Depth against time for a pyramidal indenter under constant load

Aim. I want the depth h(t) of a Berkovich indenter pressed into a creeping solder by a constant load P, starting from a creep law in terms of hardness. I also want to know how the slope of a log-log plot of depth against time relates to the stress exponent n at a finite time.

Premises and conventions

(a) Time t = 0 is the moment at which the load has reached P. From then on P is constant. The depth at t = 0 is h0 > 0.

(b) h is the contact depth, measured along the indenter axis from the tip to the plane of the contact edge. All depth changes during the hold are creep, and I take the measured displacement to equal h. Elastic deflection, thermal drift, pile-up and sink-in are thereby left out of the model.

(c) The indenter is an ideal sharp pyramid, and the solid is a uniform half-space. The projected contact area is then A = c h², with c a pure number fixed by the pyramid.

(d) Hardness means load over projected contact area, H = P/A.

(e) The indentation strain rate is defined as w = (dh/dt)/h, and the solid obeys

w = C Hⁿ, with C > 0 and n > 0.   (1)

Temperature and microstructure stay fixed during the hold, so C and n are constants. There is no primary transient: w at any moment depends on H at that moment alone.

The area constant

Let θ be the angle between the indenter axis and each of the three faces. At height h above the tip the cross-section is an equilateral triangle, and the distance from its centre to each side is r = h tan θ. I draw lines from the centre to the three corners and perpendiculars from the centre to the three sides. They cut the triangle into six right triangles. In each, the angle at the centre is π/3, so the legs are r and r tan(π/3) = √3 r, and the area is √3 r²/2. Six of them give

A = 3√3 r² = 3√3 tan²θ h²,

and therefore

c = 3√3 tan²θ.   (2)

The equation of motion for the depth

From (c) and (d), the hardness during the hold is

H = P/(c h²).   (3)

With P constant, H falls as h grows. I put (3) into (1):

(1/h) dh/dt = C (P/c)ⁿ h^(−2n).

Multiplying both sides by h^(2n), which is positive, gives

h^(2n−1) dh/dt = C (P/c)ⁿ.   (4)

The right-hand side contains neither h nor t. That is the step that makes the problem integrable in closed form, and it rests on constant P, C and n.

Integration

I integrate (4) over time from 0 to t. On the left I change the variable from time to depth, with h running from h0 to h(t):

∫ from h0 to h of x^(2n−1) dx = C (P/c)ⁿ t.

Since n > 0, the power 2n − 1 is not −1, and the antiderivative is x^(2n)/(2n). Hence

[h^(2n) − h0^(2n)]/(2n) = C (P/c)ⁿ t,

or

h^(2n) = h0^(2n) + 2n C (P/c)ⁿ t.   (5)

This is the depth-time law. Every solution of (4) that starts at h0 must satisfy it, because I integrated along an arbitrary solution.

Conversely, I differentiate (5) with respect to time:

2n h^(2n−1) dh/dt = 2n C (P/c)ⁿ.

Dividing by 2n h^(2n) returns w = C [P/(c h²)]ⁿ, which is (1) with (3). So (5) is a solution, and it is the one with h(0) = h0.

Units check. C has the unit of a rate divided by a pressure to the power n. P/c is a force, and force over pressure is an area. So C (P/c)ⁿ t has the unit of length to the power 2n, as (5) requires.

A form with one time scale

Let H0 = P/(c h0²) be the hardness at the start of the hold and w0 = C H0ⁿ the strain rate there. Then C (P/c)ⁿ = w0 h0^(2n). Dividing (5) by h0^(2n) gives

(h/h0)^(2n) = 1 + 2n w0 t.

I define

τ = 1/(2n w0)   (6)

and take the positive root:

h = h0 (1 + t/τ)^(1/(2n)).   (7)

In (7) the constants C, P and c enter only through τ. The hardness follows from H/H0 = (h0/h)²:

H = H0 (1 + t/τ)^(−1/n).   (8)

Raising (8) to the power n and multiplying by C gives the strain rate:

w = w0/(1 + t/τ).   (9)

A limiting case tests (7). As n → 0 the creep law (1) becomes w = C, a constant rate, and its solution is h = h0 exp(C t). In (7), w0 → C, and (1 + 2n C t)^(1/(2n)) → exp(C t). The two agree.

Long times

I factor the time-dependent term out of (5):

h = [2n C (P/c)ⁿ t]^(1/(2n)) (1 + τ/t)^(1/(2n)).

The last factor tends to 1 as t/τ → ∞. So at long times h approaches

h∞(t) = (P/c)^(1/2) (2n C t)^(1/(2n)),   (10)

which means h ∝ t^(1/(2n)). "Long" means t ≫ τ, with τ from (6). The starting depth has dropped out of (10). The load enters as √P, whatever the value of n.

The strain rate loses even more of its memory. For t ≫ τ, (9) tends to w0 τ/t = 1/(2n t), which contains neither C nor P.

At finite t the factor (1 + τ/t)^(1/(2n)) exceeds 1, so h∞ lies below the true depth h.

The slope at a finite time

The long-time exponent suggests reading n from the slope of ln h against ln t. I need to know what that slope is before the limit is reached. By definition

s = d ln h/d ln t = (t/h) dh/dt = t w.

With (9), and w0 τ = 1/(2n) from (6),

s = w0 t/(1 + t/τ) = [1/(2n)] · t/(t + τ).   (11)

The slope rises from 0 towards 1/(2n) and stays below it at every finite time. If I set s equal to 1/(2n) too early, I obtain an apparent exponent

n_app = 1/(2s) = n (1 + τ/t),   (12)

which is larger than n. The correction follows from nτ = 1/(2 w0), again by (6):

n = 1/(2s) − 1/(2 w0 t).   (13)

Equation (13) needs the slope at time t and the strain rate at the start of the hold. It needs neither C nor the load.

Illustration: a Berkovich hold at 75 °C

The setting is aged Sn-3.5Ag (3.5 wt% Ag) at 75 °C. I use a model solder for it, so the results below belong to the model and are not properties of the alloy. The temperature enters through the values chosen for C and n.

To avoid awkward units I write C = w_r/H_rⁿ, where w_r is the strain rate at a reference hardness H_r. The inputs are:

Face angle of the pyramid: θ = 65.27°
Load: P = 10 mN
Hold time: t = 600 s
Assumed depth at the start of the hold: h0 = 2000 nm
Assumed stress exponent: n = 8
Assumed reference hardness: H_r = 100 MPa
Assumed strain rate at H_r: w_r = 0.001 1/s

Step 1. The area constant from (2) is c = 24.5.

Step 2. The starting hardness is H0 = P/(c h0²) = 102 MPa.

Step 3. The starting strain rate is w0 = w_r (H0/H_r)ⁿ = 0.00118 1/s.

Step 4. The time scale from (6) is τ = 53.1 s. It is shorter than the hold.

Step 5. The depth at the end of the hold, from (7), is h = 2340 nm. The indenter has crept 340 nm deeper.

Step 6. The hardness has fallen to 74.6 MPa by (8), and the strain rate to 9.57 × 10⁻⁵ 1/s by (9).

Step 7. The long-time form (10) gives h∞ = 2327 nm, which is 0.53 % below the depth from (7).

Step 8. The log-log slope at the end of the hold, from (11), is s = 0.0574, against a limiting value 1/(2n) = 0.0625. The slope is 8.1 % below its limit, a larger relative gap than that of the depth.

Step 9. Reading the exponent directly from this slope gives n_app = 8.71. The correction in (13) is 1/(2 w0 t) = 0.708, and subtracting it returns n = 8, the value put in.

The depth curve is almost flat at first, then bends upwards around τ and approaches the straight long-time line from above. Plotted on logarithmic axes are h from (7) and h∞ from (10) against time, for P = 10 mN, h0 = 2000 nm and n = 8, with the other inputs except the hold time fixed at the values listed above. The vertical line marks τ = 53.1 s.

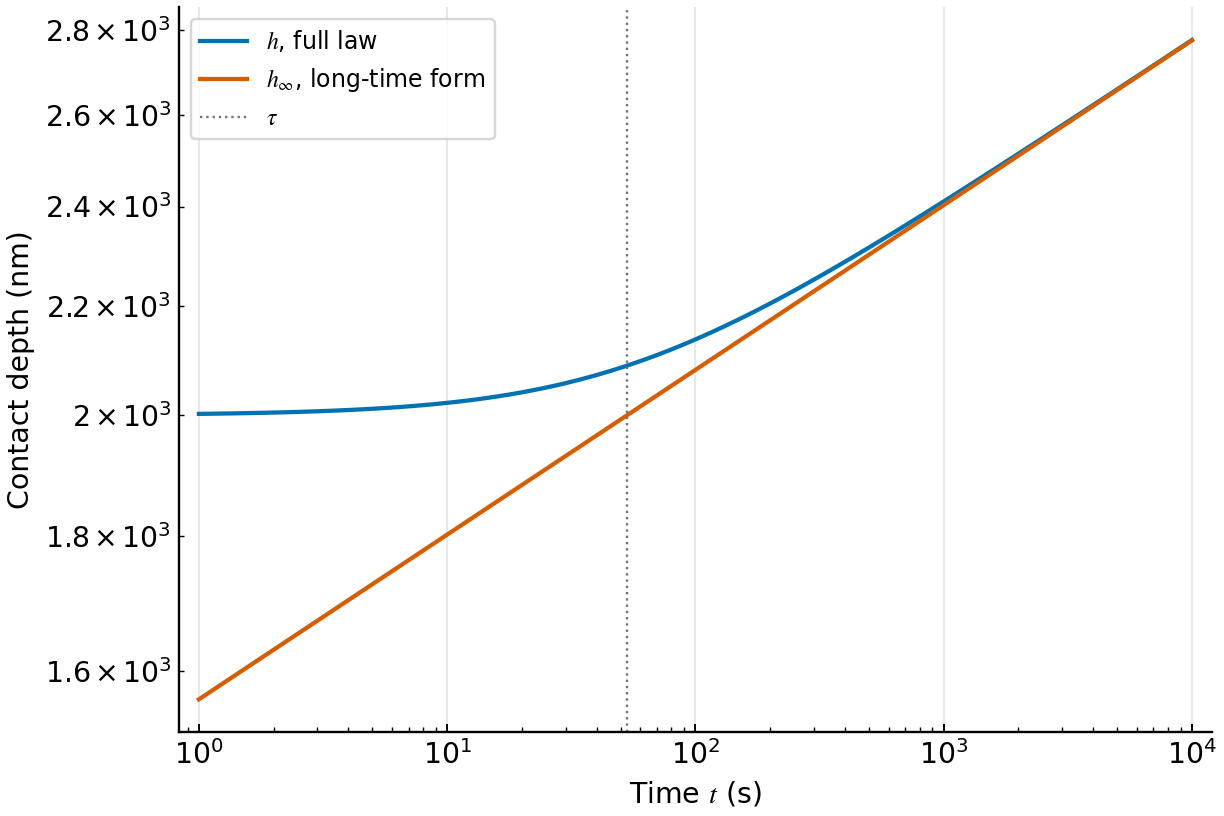

For this model hold, the depth at the end is therefore 2340 nm.